\section*{Equivalent peak time of a triangular reflow spike: oxide growth on a copper pad}

The equivalent peak time $t_{\mathrm{eq}}$ of a temperature spike is the time at constant peak temperature that gives the same reaction extent as the spike. This page derives it for linear heating and cooling, and uses it to find the oxide thickness on a copper pad after three reflow passes in air.

\subsection*{Problem}

A copper pad under an organic finish passes through an air reflow oven. Its temperature rises linearly from a base temperature $T_b$ to the peak $T_p$ at the rate $r_1$, then falls linearly back to $T_b$ at the rate $r_2$. Both rates are positive magnitudes. Temperatures in the rate law are absolute, and $E$ is an energy per mole, so it is paired with the gas constant $R$.

The oxide thickness $x$ follows a parabolic growth law,
\begin{equation}
\frac{d(x^2)}{dt}=k(T),\qquad
k(T)=k_p\,f(T),\qquad
f(T)=\exp\left[-\frac{E}{R}\left(\frac{1}{T}-\frac{1}{T_p}\right)\right].
\label{eq:law}
\end{equation}
Here $k$ is proportional to $\exp(-E/RT)$, and $k_p$ is its value at the peak, since $f(T_p)=1$. The model assumes that the finish keeps the oxygen supply at the oxide surface constant, so that $k$ depends on temperature alone. It counts growth during the spikes and sets growth between them to zero.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status\\
\hline
Peak temperature $T_p$ & 245 $^\circ$C = 518.15 K & given\\
Base temperature $T_b$ & 150 $^\circ$C = 423.15 K & given\\
Heating rate $r_1$ & 1.5 K/s & given\\
Cooling rate $r_2$ & 2.5 K/s & given\\
Activation energy $E$ & 80 kJ/mol & assumed\\
Growth constant at peak $k_p$ & 0.5 nm$^2$/s & assumed\\
Initial oxide thickness $x_0$ & 2 nm & assumed
\end{tabular}
\end{center}

\begin{enumerate}
\item Derive $t_{\mathrm{eq}}$ to leading order in $\varepsilon=RT_p/E$, and evaluate it.
\item Bound the error of the leading-order result, and compare the bounds with a numerical integration.
\item Find the share of each ramp in the growth of $x^2$.
\item Find the oxide thickness after one pass and after three identical passes.
\end{enumerate}

\subsection*{Solution}

\paragraph{1. The equivalent time.}
Integrating (\ref{eq:law}) over one spike gives the increase of $x^2$. On the heating ramp $dt=dT/r_1$. On the cooling ramp $dt=-dT/r_2$, and the limits run from $T_p$ down to $T_b$. Both ramps therefore contain the same temperature integral $J$:
\begin{equation}
\Delta(x^2)=k_p\,J\left(\frac{1}{r_1}+\frac{1}{r_2}\right),
\qquad
J=\int_{T_b}^{T_p} f(T)\,dT .
\label{eq:extent}
\end{equation}
At constant $T_p$ the same increase takes the time $\Delta(x^2)/k_p$. The full equivalent time of the spike is thus
\begin{equation}
t_{\mathrm{full}}=J\left(\frac{1}{r_1}+\frac{1}{r_2}\right).
\label{eq:full}
\end{equation}

To estimate $J$, use $df/dT=(E/RT^2)f$. The product rule then gives
\begin{equation}
\frac{d}{dT}\left[\frac{RT^2}{E}f(T)\right]
=f(T)+\frac{2RT}{E}f(T).
\label{eq:parts}
\end{equation}
Integrate from $T_b$ to $T_p$, and define
\begin{equation}
w=\frac{RT_p^2}{E},\qquad
\delta=\left(\frac{T_b}{T_p}\right)^2 f(T_b).
\end{equation}
The result is
\begin{equation}
w(1-\delta)=J+\int_{T_b}^{T_p}\frac{2RT}{E}f(T)\,dT .
\label{eq:balance}
\end{equation}
The last integral is positive. Because $T\le T_p$, it is also smaller than $2\varepsilon J$. Hence
\begin{equation}
\frac{1-\delta}{1+2\varepsilon}<\frac{J}{w}<1-\delta .
\label{eq:bounds}
\end{equation}
Now let $\varepsilon\to0$ at a fixed ratio $T_b/T_p<1$. The exponent in $f(T_b)$ is $-(T_p/T_b-1)/\varepsilon$, so $\delta\to0$. Both bounds tend to 1, and $J\to w$ to leading order. Equation (\ref{eq:full}) becomes
\begin{equation}
t_{\mathrm{eq}}=\frac{RT_p^2}{E}\left(\frac{1}{r_1}+\frac{1}{r_2}\right).
\label{eq:teq}
\end{equation}

The quantity $w$ is a temperature interval:
\begin{equation}
w=\frac{(8.314\ \mathrm{J\,mol^{-1}\,K^{-1}})\,(518.15\ \mathrm{K})^2}{80\times 10^3\ \mathrm{J\,mol^{-1}}}
=27.9\ \mathrm{K}.
\end{equation}
With the two ramp rates,
\begin{equation}
t_{\mathrm{eq}}=27.9\ \mathrm{K}
\left(\frac{1}{1.5\ \mathrm{K/s}}+\frac{1}{2.5\ \mathrm{K/s}}\right)
=29.8\ \mathrm{s}.
\end{equation}
This is the time that the pad spends within $w$ of the peak: $w/r_1$ on the way up and $w/r_2$ on the way down. The whole spike lasts 101 s.

\paragraph{2. The error.}
The expansion parameter and the base term are
\begin{equation}
\varepsilon=\frac{RT_p}{E}=0.0539,\qquad \delta=0.0103.
\end{equation}
Dividing (\ref{eq:full}) by (\ref{eq:teq}) gives $t_{\mathrm{full}}/t_{\mathrm{eq}}=J/w$, so (\ref{eq:bounds}) yields
\begin{equation}
0.893<\frac{t_{\mathrm{full}}}{t_{\mathrm{eq}}}<0.990.
\end{equation}
Numerical integration of $f$ along the two ramps gives $t_{\mathrm{full}}=26.7$ s, a ratio of 0.897, which lies between the bounds. The upper bound is below 1 for every $T_b>0$. Equation (\ref{eq:teq}) therefore overestimates the growth in this model.

The leading-order curve lies above the full one throughout, and the gap between them narrows as the activation energy $E$ rises. The plot shows $t_{\mathrm{eq}}$ and the numerically integrated $t_{\mathrm{full}}$ against $E$, with the temperatures fixed at $T_p=245$ $^\circ$C and $T_b=150$ $^\circ$C and the rates at $r_1=1.5$ K/s and $r_2=2.5$ K/s.

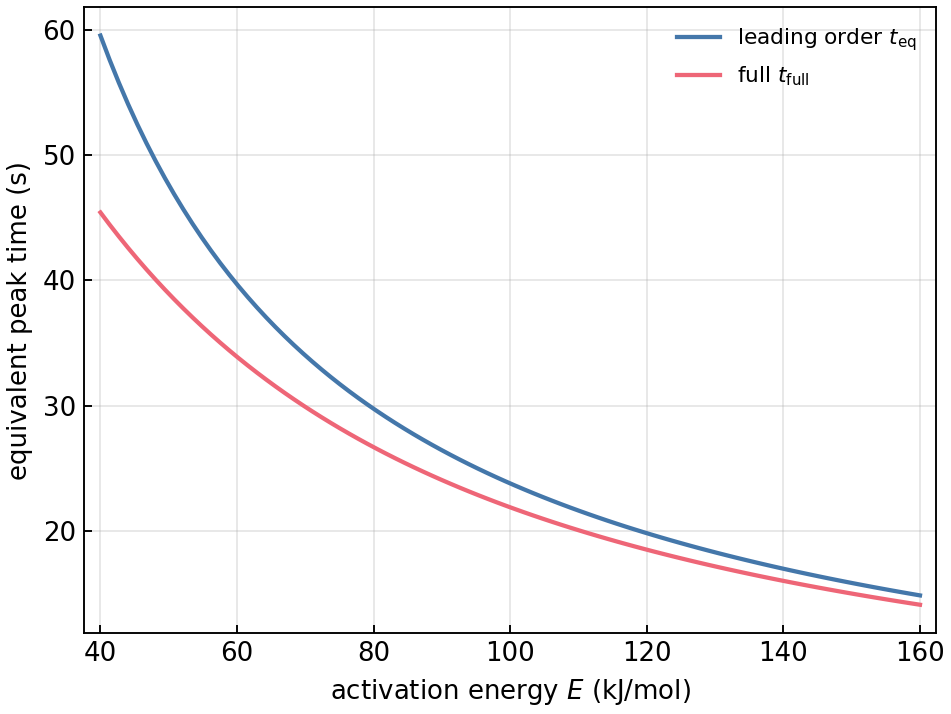

\paragraph{3. The share of each ramp.}
The integral $J$ is common to both ramps, so it cancels from their shares. The heating ramp contributes
\begin{equation}
s_1=\frac{1/r_1}{1/r_1+1/r_2}=\frac{r_2}{r_1+r_2}=0.625,
\end{equation}
and the cooling ramp contributes $s_2=1-s_1=0.375$. The slower ramp has the larger share. Doubling one rate halves that ramp's contribution. Doubling $r_1$ thus lowers $t_{\mathrm{eq}}$ by 31.2 percent, while doubling $r_2$ lowers it by 18.8 percent.

\paragraph{4. The oxide thickness.}
One pass adds $k_p t_{\mathrm{eq}}$ to $x^2$:
\begin{equation}
k_p t_{\mathrm{eq}}=(0.5\ \mathrm{nm^2/s})(29.8\ \mathrm{s})
=14.9\ \mathrm{nm^2}.
\end{equation}
After $n$ identical passes,
\begin{equation}
x_n=\sqrt{x_0^2+n\,k_p t_{\mathrm{eq}}}.
\label{eq:xn}
\end{equation}
For one and three passes this gives
\begin{equation}
x_1=4.35\ \mathrm{nm},\qquad
x_3=6.97\ \mathrm{nm}.
\end{equation}
Each pass adds the same amount $k_p t_{\mathrm{eq}}$ to $x^2$. It therefore adds $x_n-x_{n-1}=k_p t_{\mathrm{eq}}/(x_n+x_{n-1})$ to $x$, which is less than the pass before added, because $x_n$ grows with $n$. The first pass adds 2.35 nm of oxide, and all three together add 4.97 nm, which is less than three times as much.

Replacing $t_{\mathrm{eq}}$ by $t_{\mathrm{full}}$ in (\ref{eq:xn}) gives 6.64 nm after three passes. The leading-order thickness is higher by 5.1 percent.

\subsection*{Result}

For a rate proportional to $\exp(-E/RT)$ and a triangular spike, $t_{\mathrm{eq}}=(RT_p^2/E)(1/r_1+1/r_2)$ to leading order in $RT_p/E$, at fixed $T_b/T_p<1$. For the model pad, one spike counts as 29.8 s at 245 $^\circ$C, and three spikes leave an oxide of 6.97 nm. These values rest on the assumed $E$, $k_p$ and $x_0$.